# Shot noise of a donor: from counting electrons to the Fano factor

A phosphorus donor sits between the source and drain of a silicon nanotransistor. Electrons enter it from the source, one at a time, and leave to the drain. This guide derives the noise of that current from the statistics of the count. At each **Predict** prompt, cover the lines below it and work out the next step.

## 1. Premises and conventions

- The elementary charge is $e>0$. Current is counted positive when electrons go from source (left, $L$) to drain (right, $R$).
- $n(t)$ is the number of electrons that have entered the drain between times $0$ and $t$. No electron returns from the drain, so each counted jump raises $n$ by one.
- The donor and its leads form a stationary Markov process with finitely many states and fixed rates. Every state can be reached from every other.
- With $\dot n=dn/dt$ and $c(\tau)=\langle \dot n(\tau)\dot n(0)\rangle-\langle\dot n\rangle^2$, the one-sided noise spectrum is
$$S(\omega)=2e^2\int_{-\infty}^{\infty}c(\tau)\,e^{i\omega\tau}\,d\tau .$$
- The Fano factor is $F=S(0)/(2eI)$, with $I=e\langle\dot n\rangle$.

At finite $\omega$, $S(\omega)$ refers to the particle current through the drain barrier.

## 2. The MacDonald formula

A counted jump is a unit step of $n$, so $\dot n$ is a train of delta functions. Its covariance is a delta function plus a regular part:
$$c(\tau)=K\,\delta(\tau)+g(|\tau|),$$
where $g$ is taken to be integrable; section 3 shows that it is.

**Predict.** What is the variance of $n(t)$ in terms of $K$ and $g$?

Integrate $c(t_1-t_2)$ over the square $0<t_1,t_2<t$. The delta function contributes $Kt$. Pairs at separation $s$ fill a length $t-s$ on each side of the diagonal, so
$$\mathrm{var}\,n(t)=Kt+2\int_0^t(t-s)\,g(s)\,ds .$$
In the derivative, the upper limit contributes nothing because $t-s$ vanishes there:
$$\frac{d}{dt}\mathrm{var}\,n(t)=K+2\int_0^t g(s)\,ds. \tag{1}$$

Now multiply by $\omega\sin\omega t$, with $\omega>0$, and integrate over time. Since (1) tends to a constant, the integral needs a convergence factor $e^{-\eta t}$, with $\eta\to0^+$ at the end. The required integral is
$$\omega\int_s^\infty \sin(\omega t)\,e^{-\eta t}dt=\omega e^{-\eta s}\,\frac{\eta\sin\omega s+\omega\cos\omega s}{\eta^2+\omega^2}. \tag{2}$$

**Predict.** What does (2) become as $\eta\to0^+$, and what does that do to each term of (1)?

The right side tends to $\cos\omega s$. For the constant $K$, set $s=0$: the result is $K$. For the second term, exchange the order of integration. At fixed $s$, the time $t$ runs from $s$ to infinity, which is the integral in (2). The magnitude of (2) is at most 1 and $g$ is integrable, so the limit may be taken under the integral over $s$. Thus
$$\omega\int_0^\infty \sin(\omega t)\,\frac{d}{dt}\mathrm{var}\,n(t)\,dt=K+2\int_0^\infty g(s)\cos(\omega s)\,ds .$$
Because $c$ is even, the right side is the Fourier integral of $c$. Multiplying by $2e^2$ gives the MacDonald formula:
$$\boxed{S(\omega)=2e^2\,\omega\int_0^\infty dt\,\sin(\omega t)\,\frac{d}{dt}\mathrm{var}\,n(t)} \tag{3}$$
with the convergence factor understood. Its limit $\omega\to0$ is
$$S(0)=2e^2\Big[K+2\int_0^\infty g(s)\,ds\Big]=2e^2\lim_{t\to\infty}\frac{\mathrm{var}\,n(t)}{t}. \tag{4}$$

**Predict.** Would counting at the source barrier change $S(0)$?

It would not. Let $d(t)$ be the source count minus the drain count. This is the change in the donor's electron number. With at most one electron on the donor, $d$ is $-1$, $0$ or $1$, so $\mathrm{var}\,d\le1$. The variance of $n+d$ is $\mathrm{var}\,n+2\,\mathrm{cov}(n,d)+\mathrm{var}\,d$, and the Cauchy–Schwarz inequality gives $|\mathrm{cov}(n,d)|\le\sqrt{\mathrm{var}\,n}$. The variance of $n$ grows at most linearly at long times, so both extra terms vanish after division by $t$.

## 3. Noise from the Liouvillian

Collect the state probabilities in a column $P(t)$ that obeys $\dot P=\mathcal L P$. Split the Liouvillian as $\mathcal L=\mathcal L_0+\mathcal J$, where $\mathcal J$ contains the rates of the counted jumps. Let $u=(1,1,\dots)$ be the row of ones and $p$ the stationary column:
$$u\mathcal L=0,\qquad \mathcal L p=0,\qquad up=1 .$$
The first relation is conservation of probability. For any matrix $A$ write $\langle A\rangle=uAp$.

**Predict.** What is the probability density for one counted jump at time $0$ and another at time $\tau>0$?

Read the process from right to left: start in $p$, jump, evolve, jump, and sum over final states. The density is $\langle\mathcal J e^{\mathcal L\tau}\mathcal J\rangle$. The full $\mathcal L$ appears in the exponent because any number of jumps may occur in between.

A single jump has density $\langle\mathcal J\rangle$. In a short interval the count is 0 or 1 to leading order, so its square equals itself. That fixes the delta function's weight. Therefore
$$K=\langle\mathcal J\rangle,\qquad g(\tau)=\langle\mathcal J e^{\mathcal L\tau}\mathcal J\rangle-\langle\mathcal J\rangle^2 .$$

Define the projector $\Pi=pu$. Since $\langle\mathcal J\Pi\mathcal J\rangle=(u\mathcal Jp)(u\mathcal Jp)=\langle\mathcal J\rangle^2$,
$$g(\tau)=\langle\mathcal J\,(e^{\mathcal L\tau}-\Pi)\,\mathcal J\rangle .$$
For a finite Markov process in which all states communicate, $e^{\mathcal L\tau}$ approaches $\Pi$ exponentially. Hence $g$ is integrable, as section 2 required. Define
$$\mathcal R=-\int_0^\infty(e^{\mathcal L\tau}-\Pi)\,d\tau .$$

**Predict.** What is $\mathcal L\mathcal R$?

Because $\mathcal L\Pi=0$, the integrand becomes the derivative of $e^{\mathcal L\tau}$:
$$\mathcal L\mathcal R=-\big[e^{\mathcal L\tau}\big]_0^\infty=1-\Pi .$$
The same steps from the other side give $\mathcal R\mathcal L=1-\Pi$. Also $e^{\mathcal L\tau}\Pi=\Pi e^{\mathcal L\tau}=\Pi$, so $\mathcal R\Pi=\Pi\mathcal R=0$. Thus $\mathcal R$ inverts $\mathcal L$ on the space of deviations from the stationary state and gives zero on $p$. This is the meaning of "pseudo-inverse" here.

Inserting $K$ and the integral of $g$ into (4) gives
$$\boxed{S(0)=2e^2\big[\langle\mathcal J\rangle-2\langle\mathcal J\mathcal R\mathcal J\rangle\big]} \tag{5}$$
The minus sign comes from the definition of $\mathcal R$.

## 4. A site that is empty or occupied

Let an empty site fill at rate $a$ and an occupied site empty into the drain at rate $b$, both positive. Put $\Gamma=a+b$. In the order (empty, occupied),
$$\mathcal L=\begin{pmatrix}-a&b\\a&-b\end{pmatrix},\quad
\mathcal J=\begin{pmatrix}0&b\\0&0\end{pmatrix},\quad
p=\frac1\Gamma\begin{pmatrix}b\\a\end{pmatrix}.$$
The mean jump rate is $j=\langle\mathcal J\rangle=ab/\Gamma$.

**Predict.** Can you find $\mathcal R$ without evaluating an integral?

Direct subtraction gives
$$1-\Pi=\frac1\Gamma\begin{pmatrix}a&-b\\-a&b\end{pmatrix}=-\frac{\mathcal L}{\Gamma}.$$
So $\mathcal L=-\Gamma(1-\Pi)$. Since $1-\Pi$ is a projector, $\mathcal L$ multiplies every deviation by $-\Gamma$, and its inverse there multiplies by $-1/\Gamma$:
$$\mathcal R=-\frac{1-\Pi}{\Gamma}=\frac{\mathcal L}{\Gamma^2}.$$

Now apply the factors of (5) in turn. The first jump leaves the site empty:
$$\mathcal Jp=j\begin{pmatrix}1\\0\end{pmatrix},\qquad
\mathcal R\mathcal Jp=\frac{j}{\Gamma^2}\begin{pmatrix}-a\\a\end{pmatrix},\qquad
\langle\mathcal J\mathcal R\mathcal J\rangle=\frac{j\,ab}{\Gamma^2}.$$
Equation (5) becomes $S(0)=2e^2j\,(1-2ab/\Gamma^2)$. Dividing by $2eI=2e^2j$,
$$F=1-\frac{2ab}{(a+b)^2}=\frac{a^2+b^2}{(a+b)^2}. \tag{6}$$

**Predict.** Which ratio $a/b$ gives the lowest noise?

Rewrite (6) as $F=\tfrac12+(a-b)^2/[2(a+b)^2]$. The minimum is $1/2$, at $a=b$.

### The same result through the MacDonald formula

The two-state matrix gives $e^{\mathcal L\tau}-\Pi=(1-\Pi)e^{-\Gamma\tau}$. Then $\langle\mathcal J(1-\Pi)\mathcal J\rangle=-j\,ab/\Gamma=-j^2$, so $g(\tau)=-j^2e^{-\Gamma\tau}$. The negative sign says that a second jump is less likely just after a first one, because the site must refill. Equation (1) becomes
$$\frac{d}{dt}\mathrm{var}\,n=j-\frac{2j^2}{\Gamma}\big(1-e^{-\Gamma t}\big).$$
In (3), a constant is reproduced, while $e^{-\Gamma t}$ becomes $\omega^2/(\omega^2+\Gamma^2)$. Using $j\Gamma=ab$,
$$S(\omega)=2eI\left[1-\frac{2ab}{\Gamma^2+\omega^2}\right]. \tag{7}$$
At $\omega=0$ this returns (6). At $\omega=\Gamma$ the reduction below $2eI$ is half its zero-frequency value.

## 5. One level without spin, and the coherent calculation

Let $\gamma_L$ and $\gamma_R$ be the tunnel rates between one spin state of the donor and filled or empty lead states. At large bias, take the source occupation to be 1 and the drain occupation to be 0 at the level. With a single spin state, $a=\gamma_L$ and $b=\gamma_R$, so
$$\boxed{F=\frac{\gamma_L^2+\gamma_R^2}{(\gamma_L+\gamma_R)^2}} \tag{8}$$

Now compare this with a coherent, non-interacting level treated by nonequilibrium Green functions (NEGF). Assume energy-independent lead couplings and put $\gamma=\gamma_L+\gamma_R$. The retarded Green function and the transmission are
$$G^r=\frac{1}{E-E_0+i\hbar\gamma/2},\qquad
T(E)=\hbar^2\gamma_L\gamma_R|G^r|^2=\frac{T_0}{1+x^2},$$
with $x=2(E-E_0)/(\hbar\gamma)$ and $T_0=4\gamma_L\gamma_R/\gamma^2$.

With source occupation 1 and drain occupation 0 across the whole resonance, the Landauer–Büttiker formulas for one spin state read
$$I=\frac eh\int T\,dE,\qquad S(0)=\frac{2e^2}{h}\int T(1-T)\,dE .$$

**Predict.** Which two integrals decide the Fano factor?

They are the integrals of $T$ and $T^2$. From $\int dx/(1+x^2)=\pi$ and $\int dx/(1+x^2)^2=\pi/2$ over the real line,
$$I=\frac eh\,\frac{\hbar\gamma}{2}\,\pi T_0=e\,\frac{\gamma_L\gamma_R}{\gamma},\qquad
F=1-\frac{\int T^2dE}{\int T\,dE}=1-\frac{T_0}{2}=1-\frac{2\gamma_L\gamma_R}{\gamma^2}.$$
Both the current and the Fano factor agree with the counting model. Under these premises, phase coherence leaves no trace in $I$ or $S(0)$.

## 6. The donor with spin and Coulomb blockade

Model the donor by one orbital level with two spin states. Coulomb repulsion forbids a second electron. The states are empty, spin up and spin down. An empty donor accepts either spin, each at rate $\gamma_L$. An occupied donor loses its electron at rate $\gamma_R$, whichever spin it has.

**Predict.** Do you need a three-state calculation?

Write the occupation as $q=p_\uparrow+p_\downarrow$. Adding the two spin equations gives
$$\dot q=2\gamma_L(1-q)-\gamma_Rq .$$
The counted rate $\gamma_Rq$ also depends on $q$ alone, and each counted jump leaves the donor empty. The count therefore follows the two-state process with $a=2\gamma_L$ and $b=\gamma_R$. Thus
$$I=e\,\frac{2\gamma_L\gamma_R}{2\gamma_L+\gamma_R},\qquad
\boxed{F=\frac{4\gamma_L^2+\gamma_R^2}{(2\gamma_L+\gamma_R)^2}} \tag{9}$$
The factor 2 multiplies the entry rate alone: there are two ways to fill the donor, but one electron to remove.

**Predict.** Reverse the bias while keeping both tunnel rates. Does $F$ change?

Electrons now enter from the right, so $a=2\gamma_R$ and $b=\gamma_L$:
$$F_{\rm rev}=\frac{4\gamma_R^2+\gamma_L^2}{(2\gamma_R+\gamma_L)^2}.$$
By (6), with $r=a/b$, $F=1-2/(r+1/r+2)$, so two ratios give equal $F$ if and only if they are equal or reciprocal. The forward and reverse ratios are $2\gamma_L/\gamma_R$ and $2\gamma_R/\gamma_L$. Their product is 4, so they are not reciprocal; they are equal when $\gamma_L=\gamma_R$. With unequal barriers, reversal therefore changes the Fano factor. The spinless result (8) is unchanged by it.

Reversing the bias changes $a/b$ from $2\gamma_L/\gamma_R$ to $2\gamma_R/\gamma_L$; the figure shows the resulting $F$ for both directions, with (8) for comparison, against $\gamma_L/\gamma_R$, the only parameter on which these Fano factors depend. The minimum of $1/2$ moves from $\gamma_L/\gamma_R=1/2$ at forward bias to $\gamma_L/\gamma_R=2$ at reverse bias, and the two curves cross only at equal barriers.

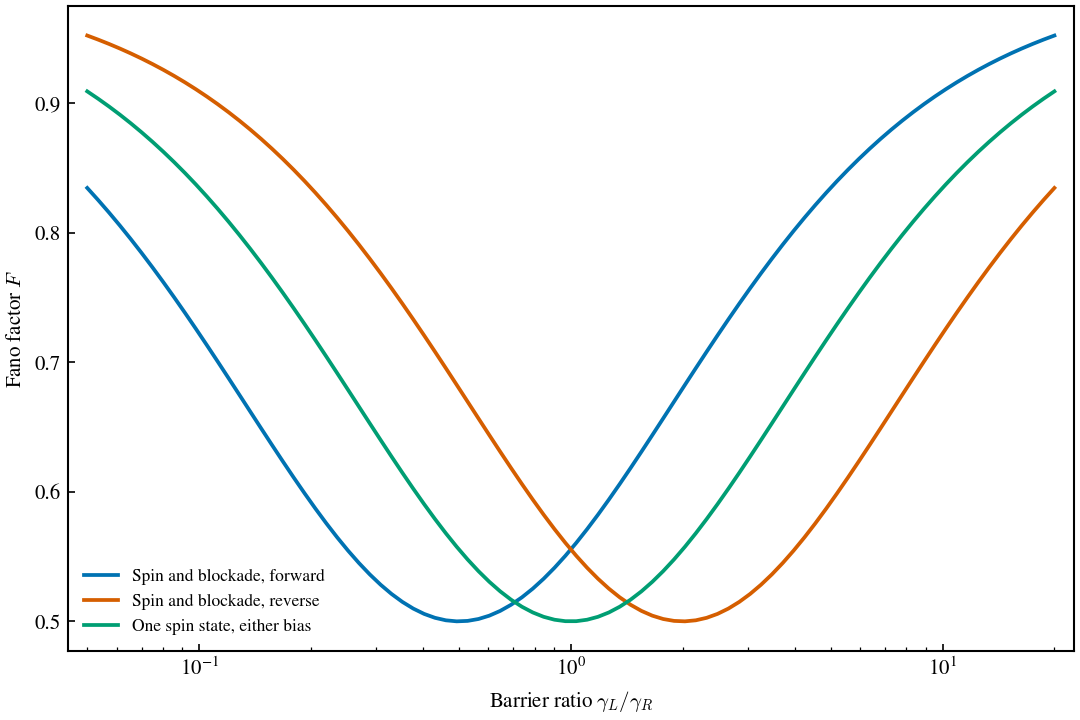

## 7. Numerical illustration: a model P donor in a Si nanotransistor

The temperature is 1 K and the source–drain bias is 10 mV. The following are assumed parameters of the model:

- the donor level lies halfway between the two lead chemical potentials;
- a second electron costs an extra 30 meV;
- the tunnel rates per spin state are $\gamma_L=$ 1 ns⁻¹ and $\gamma_R=$ 3 ns⁻¹.

**Check the one-way premise.** The level is $\Delta=$ 5.00 meV from each chemical potential, so $\Delta/k_BT=$ 58.0. The Fermi function bounds the drain occupation and the source vacancy at the level by $e^{-\Delta/k_BT}=$ 6.33 × 10⁻²⁶. The second electron would need source states 25.0 meV above the source chemical potential, whose occupation has a smaller bound still. The model sets all three to zero. The level width $\hbar(\gamma_L+\gamma_R)$ is 0.00263 meV, which is smaller than both $k_BT$ and $\Delta$.

**Predict.** Before reading the table, decide whether spin raises or lowers $F$ at forward bias for these rates.

Spin doubles the entry rate, bringing $a=$ 2.00 ns⁻¹ closer to $b=$ 3.00 ns⁻¹ in ratio. By section 4, $F$ must fall.

| Case | $I$ (nA) | $F$ |
|---|---|---|
| One spin state, forward | 0.120 | 0.625 |
| Two spin states with blockade, forward | 0.192 | 0.520 |
| Two spin states with blockade, reverse | 0.137 | 0.755 |

For the donor with spin and blockade at forward bias, the zero-frequency noise is
$$S(0)=2eIF,$$
which equals 3.20 × 10⁻²⁹ A²/Hz. Independent jumps with the same mean current would give $2eI=$ 6.16 × 10⁻²⁹ A²/Hz. By (7), half of the difference is recovered at the angular frequency $\omega=a+b=$ 5.00 ns⁻¹.